\section{Potential fluctuations from randomly placed segregated dopants}

A sheet of ionised donors beside a metal forms, with its image charge, a dipole layer that lowers the electron barrier. Since the donors are discrete and randomly placed, the potential behind the sheet varies from point to point. Its variance follows from the potential of one donor and the statistics of independent positions.

\subsection*{Premises and conventions}

The metal fills the half-space $z<0$ and the semiconductor the half-space $z>0$. The following premises define the model.

\begin{enumerate}
\item The metal is perfect: the plane $z=0$ is an equipotential, whose potential is set to zero.
\item The semiconductor is a uniform linear dielectric with absolute permittivity $\varepsilon$. No mobile carriers and no further conductors screen the donors.
\item Every donor lies at the depth $d>0$ and carries the charge $+q$, where $q$ is the elementary charge.
\item The lateral positions are independent and uniformly distributed, with mean areal density $N_s$.
\end{enumerate}

The symbol $V$ denotes the part of the electrostatic potential that the donors and their images produce. Any laterally uniform background, such as the potential of a fixed band bending, adds by linearity to the mean and leaves the variance unchanged. An electron has the potential energy $-qV$, so a standard deviation $\sigma$ of $V$ corresponds to a standard deviation $q\sigma$ of the electron energy.

\subsection*{Potential of one donor}

Let $r$ be the lateral distance between a donor and the field point, which lies at depth $z>0$. Define
\begin{equation}
a=|z-d|,\qquad b=z+d .
\label{eq:ab}
\end{equation}
An image charge $-q$ at depth $-d$ gives the potential
\begin{equation}
\phi(r,z)=\frac{q}{4\pi\varepsilon}
\left(\frac{1}{\sqrt{r^2+a^2}}-\frac{1}{\sqrt{r^2+b^2}}\right).
\label{eq:single}
\end{equation}
At $z=0$ the two distances are equal and $\phi$ vanishes. In the semiconductor, the first term has the donor as its source, while the source of the second lies outside the region. The expression also vanishes at infinity. It therefore satisfies Poisson's equation and all boundary conditions, and the uniqueness theorem makes it the required solution.

Combining the fractions shows how the image limits the range of the potential:
\begin{equation}
\phi=\frac{q}{4\pi\varepsilon}\,
\frac{b^2-a^2}{AB(A+B)},\qquad
A=\sqrt{r^2+a^2},\quad B=\sqrt{r^2+b^2}.
\label{eq:rational}
\end{equation}
Because $b^2-a^2=4zd$, the potential is positive and falls as $r^{-3}$ for large $r$. Both $\int\phi\,d^2r$ and, for $z\neq d$, $\int\phi^2\,d^2r$ are consequently finite.

\subsection*{From one donor to a random sheet}

Consider first $N$ donors in a disc of area $\mathcal A$, centred below the field point. The total potential is
\begin{equation}
V=\sum_{i=1}^{N}\phi(r_i,z).
\end{equation}
Each position has the probability density $1/\mathcal A$. The mean is thus
\begin{equation}
\langle V\rangle=\frac{N}{\mathcal A}\int_{\mathcal A}\phi\,d^2r .
\end{equation}
The terms of the sum are independent, so their variances add:
\begin{equation}
\operatorname{Var}V
=N\left[\frac{1}{\mathcal A}\int_{\mathcal A}\phi^2\,d^2r
-\frac{1}{\mathcal A^2}\left(\int_{\mathcal A}\phi\,d^2r\right)^2\right].
\end{equation}
Now let $\mathcal A\to\infty$ at fixed $N/\mathcal A=N_s$. The last term becomes $N_s(\int\phi\,d^2r)^2/\mathcal A$ and tends to zero, since the integral is finite. The limits are
\begin{equation}
\langle V\rangle=N_s\int\phi\,d^2r,\qquad
\sigma^2(z)=N_s\int\phi^2\,d^2r .
\label{eq:campbell}
\end{equation}

\subsection*{Mean potential}

The radial integral for the mean, taken to a finite radius $\rho_m$, is
\begin{equation}
\int_0^{\rho_m}\!\left(\frac1A-\frac1B\right)r\,dr
=\sqrt{\rho_m^2+a^2}-\sqrt{\rho_m^2+b^2}+b-a .
\end{equation}
The difference of the square roots equals $(a^2-b^2)$ divided by their sum, and tends to zero as $\rho_m\to\infty$. The integral therefore tends to $b-a$. Beyond the sheet, $b-a=2d$, and the mean becomes
\begin{equation}
\langle V\rangle=\frac{qN_sd}{\varepsilon}\equiv\Delta,
\qquad z>d .
\label{eq:mean}
\end{equation}
Between the metal and the sheet, $b-a=2z$ and the mean is $qN_sz/\varepsilon$. The two expressions agree at $z=d$. The donors lower the mean electron energy beyond the sheet by $q\Delta$.

\subsection*{Variance}

Insertion of Eq.~\eqref{eq:single} into Eq.~\eqref{eq:campbell}, followed by the substitution $u=r^2$, gives
\begin{equation}
\sigma^2=\frac{q^2N_s}{16\pi\varepsilon^2}\,J,
\label{eq:varJ}
\end{equation}
with
\begin{equation}
J=\int_0^\infty\!\left[
\frac{1}{u+a^2}+\frac{1}{u+b^2}
-\frac{2}{\sqrt{(u+a^2)(u+b^2)}}\right]du .
\end{equation}
The prefactor is the product of $q^2/(16\pi^2\varepsilon^2)$, $N_s$, the factor $2\pi$ from the angle and the factor $1/2$ from $r\,dr=du/2$.

The separate terms diverge logarithmically at large $u$, so the integral is first taken to a finite limit $U$. For the mixed term,
\begin{equation}
\frac{d}{du}\,2\ln\!\left(\sqrt{u+a^2}+\sqrt{u+b^2}\right)
=\frac{1}{\sqrt{(u+a^2)(u+b^2)}} .
\label{eq:anti}
\end{equation}
Hence the integral up to $U$ is
\begin{equation}
J_U=\ln\frac{(U+a^2)(U+b^2)}{a^2b^2}
-4\ln\frac{\sqrt{U+a^2}+\sqrt{U+b^2}}{a+b}.
\end{equation}
As $U\to\infty$, the first logarithm approaches $2\ln U-2\ln(ab)$. The second contribution approaches $-2\ln U-4\ln2+4\ln(a+b)$. The terms in $\ln U$ cancel, leaving
\begin{equation}
J=2\ln\frac{(a+b)^2}{4ab}.
\label{eq:J}
\end{equation}
This cancellation is the work of the image charges. Without them, the first term of the integrand would remain alone, and the variance would grow without bound with the area of the sheet.

For $z>d$, Eq.~\eqref{eq:ab} gives $a+b=2z$ and $ab=z^2-d^2$. Equations~\eqref{eq:varJ} and~\eqref{eq:J} then yield
\begin{equation}
\boxed{\;
\sigma^2(z)=\frac{q^2N_s}{8\pi\varepsilon^2}
\ln\frac{z^2}{z^2-d^2},\qquad z>d .\;}
\label{eq:result}
\end{equation}
For $0<z<d$, one has $a+b=2d$ and $ab=d^2-z^2$, so the logarithm is replaced by $\ln[d^2/(d^2-z^2)]$. This form vanishes as $z\to0$, as the equipotential surface requires. Both forms diverge as $z\to d$, where the field point enters the plane of the point charges.

\subsection*{Lateral correlation}

The distance over which the potential varies along the interface follows from the covariance $C(\rho)$ of the potentials at two points of equal depth $z>d$ and lateral separation $\rho$. The argument that led to Eq.~\eqref{eq:campbell} applies to a product of two potentials as well:
\begin{equation}
C(\rho)=N_s\int\phi(\mathbf r,z)\,
\phi(\mathbf r+\boldsymbol\rho,z)\,d^2r .
\label{eq:cov}
\end{equation}
Define the lateral Fourier transform by
$\phi_k(z)=\int e^{-i\mathbf k\cdot\mathbf r}\phi(\mathbf r,z)\,d^2r$, with $k=|\mathbf k|$. Poisson's equation becomes
\begin{equation}
\frac{d^2\phi_k}{dz^2}-k^2\phi_k=-\frac q\varepsilon\,\delta(z-d),
\qquad \phi_k(0)=0 .
\end{equation}
The solution that is continuous at $z=d$ and decays at large $z$ is
\begin{equation}
\phi_k(z)=\frac{q}{\varepsilon k}
\begin{cases}
\sinh(kz)\,e^{-kd}, & 0<z<d,\\
\sinh(kd)\,e^{-kz}, & z>d .
\end{cases}
\end{equation}
Its slope changes at $z=d$ by
$-(q/\varepsilon)[\sinh(kd)+\cosh(kd)]e^{-kd}=-q/\varepsilon$, as the delta function demands.

The correlation theorem for Fourier transforms turns Eq.~\eqref{eq:cov} into an integral over $|\phi_k|^2e^{i\mathbf k\cdot\boldsymbol\rho}/(2\pi)^2$. The angular integration supplies $2\pi J_0(k\rho)$, where $J_0$ is the Bessel function of order zero. Thus
\begin{equation}
C(\rho)=\frac{q^2N_s}{2\pi\varepsilon^2}
\int_0^\infty\frac{dk}{k}\,J_0(k\rho)\,
e^{-2kz}\sinh^2(kd).
\label{eq:covk}
\end{equation}
Expansion of the hyperbolic sine gives
\begin{equation}
e^{-2kz}\sinh^2(kd)=\tfrac14\left[
e^{-2k(z-d)}+e^{-2k(z+d)}-2e^{-2kz}\right].
\end{equation}
To integrate these terms, start from the Laplace transform
\begin{equation}
\int_0^\infty J_0(k\rho)e^{-sk}\,dk
=\frac{1}{\sqrt{s^2+\rho^2}},\qquad s>0 .
\end{equation}
Integration over $s$ from $\alpha>0$ to $\beta>\alpha$ may be exchanged with that over $k$, because the double integral converges absolutely. It gives
\begin{equation}
\int_0^\infty\frac{dk}{k}J_0(k\rho)
\left(e^{-\alpha k}-e^{-\beta k}\right)
=F(\beta)-F(\alpha),
\end{equation}
where $F(s)=\ln(s+\sqrt{s^2+\rho^2})$. The bracket of three exponentials is the difference between two such pairs. The covariance is therefore
\begin{equation}
C(\rho)=\frac{q^2N_s}{8\pi\varepsilon^2}
\left[2F(2z)-F(2z-2d)-F(2z+2d)\right].
\label{eq:covclosed}
\end{equation}
At $\rho=0$, $F(s)=\ln(2s)$, and the bracket reduces to $\ln[z^2/(z^2-d^2)]$. The Fourier route thus reproduces Eq.~\eqref{eq:result}.

The second difference in Eq.~\eqref{eq:covclosed} can be written with the second derivative $F''(s)=-s/(s^2+\rho^2)^{3/2}$:
\begin{equation}
C(\rho)=\frac{q^2N_s}{8\pi\varepsilon^2}
\int_{-2d}^{2d}(2d-|t|)\,
\frac{2z+t}{[(2z+t)^2+\rho^2]^{3/2}}\,dt .
\label{eq:kernel}
\end{equation}
The integrand is positive inside the interval and decreases with $\rho$. The covariance consequently falls monotonically from $\sigma^2$ towards zero, and there is a single separation $\rho_{1/2}$ at which it has half its initial value.

\subsection*{Consequences for the barrier}

With $x=d/z<1$, the logarithm has the series
\begin{equation}
\ln\frac{z^2}{z^2-d^2}=-\ln(1-x^2)
=\sum_{n=1}^{\infty}\frac{x^{2n}}{n}.
\label{eq:series}
\end{equation}
For $z\gg d$ the leading term gives
\begin{equation}
\sigma(z)\simeq\frac{qd}{\varepsilon z}\sqrt{\frac{N_s}{8\pi}} .
\label{eq:far}
\end{equation}
All omitted terms in Eq.~\eqref{eq:series} are positive, so this expression is a lower bound. The mean $\Delta$ keeps its value at every depth beyond the sheet, whereas the fluctuation decays as $1/z$ for $z\gg d$.

The relative fluctuation follows from Eqs.~\eqref{eq:mean} and~\eqref{eq:result}:
\begin{equation}
\frac{\sigma}{\Delta}
=\left[\frac{1}{8\pi N_sd^2}\ln\frac{z^2}{z^2-d^2}\right]^{1/2}
\simeq\frac{1}{z\sqrt{8\pi N_s}}\quad(z\gg d).
\label{eq:relative}
\end{equation}
At fixed donor depth and field point, a denser sheet increases the fluctuation as $\sqrt{N_s}$ and the mean shift as $N_s$. The relative fluctuation falls as $1/\sqrt{N_s}$.

A different comparison holds the mean shift fixed. Eliminating $N_s=\varepsilon\Delta/(qd)$ from Eq.~\eqref{eq:result} gives
\begin{equation}
\sigma^2=\frac{q\Delta}{8\pi\varepsilon z}
\sum_{n=1}^{\infty}\frac{x^{2n-1}}{n}.
\end{equation}
Each term increases with $d$ at fixed $z$. For the same mean lowering, a sheet nearer the metal thus produces a smaller variance at the same field depth. It needs a larger density, since $N_s$ is proportional to $1/d$ at fixed $\Delta$.

In the same limit $z\gg d$, the fraction in Eq.~\eqref{eq:kernel} may be evaluated at $t=0$. The remaining integral of $2d-|t|$ equals $4d^2$, and division by $C(0)$ yields
\begin{equation}
\frac{C(\rho)}{C(0)}\simeq
\left(1+\frac{\rho^2}{4z^2}\right)^{-3/2},\qquad
\rho_{1/2}\simeq2z\sqrt{2^{2/3}-1}.
\label{eq:half}
\end{equation}
The lateral scale of the fluctuation is therefore set by the depth of the field point. In this limit it depends on neither the donor density nor the donor depth.

\subsection*{Illustration: arsenic beside nickel silicide}

Let arsenic donors lie in silicon at $d=$ 0.5 nm from a nickel silicide/silicon interface. The silicide is represented by the perfect metal of the model, and every arsenic atom is assumed to be singly ionised. The areal density is assumed to be $N_s=$ 3 × 10¹³ cm$^{-2}$. The static relative permittivity of silicon is 11.7 at 300 K (compiled value, Ioffe Institute), and it is assumed to hold down to the distances considered here. The potential is evaluated in the plane $z=$ 2 nm.

Equation~\eqref{eq:mean} gives a mean shift
\[
\Delta=\frac{qN_sd}{\varepsilon}=\text{232 mV}.
\]
For the fluctuation, the two factors of Eq.~\eqref{eq:result} are
\[
\frac q\varepsilon\sqrt{\frac{N_s}{8\pi}}
=\text{169 mV},\qquad
\ln\frac{z^2}{z^2-d^2}=\text{0.0645}.
\]
The first factor times the square root of the second is the standard deviation,
\[
\sigma=\text{42.9 mV}.
\]
The corresponding electron energies have a standard deviation of 42.9 meV about a mean lowering of 232 meV. The relative fluctuation is 18.5 per cent. The far-field expression, Eq.~\eqref{eq:far}, gives 42.2 mV for the same plane, which lies below the full result as the series requires.

The depth $z$ of the field plane is varied in the plot of the standard deviation $\sigma$, its far-field expression and the mean shift $\Delta$, with $d=$ 0.5 nm, $N_s=$ 3 × 10¹³ cm$^{-2}$ and the relative permittivity 11.7 held fixed. Close to the sheet, the full result rises steeply above the far-field expression and even exceeds the mean shift. Farther away, the two curves for $\sigma$ merge and fall well below $\Delta$.

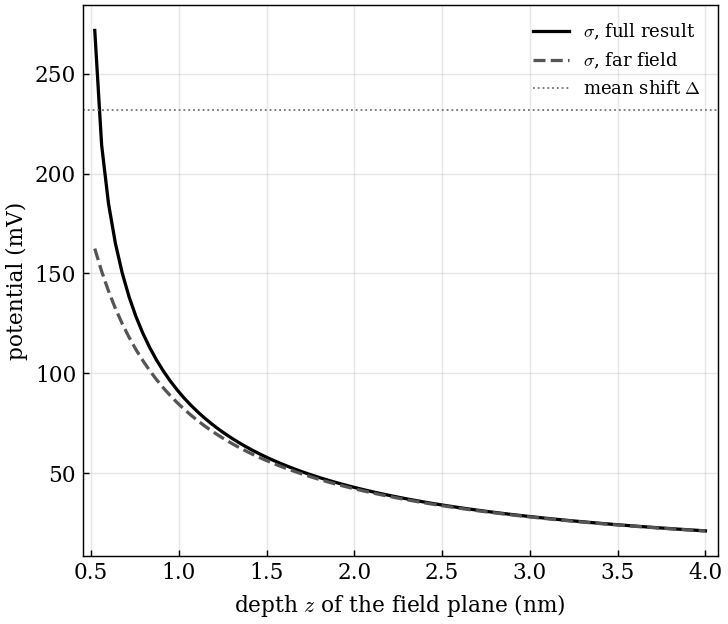

The covariance in Eq.~\eqref{eq:covclosed} falls to half its initial value at $\rho_{1/2}=$ 2.98 nm, compared with 3.07 nm from Eq.~\eqref{eq:half}. In the plane $z=$ 2 nm of this example, the segregated sheet therefore lowers the electron energy on average and leaves a lateral variation whose standard deviation is smaller than the mean lowering.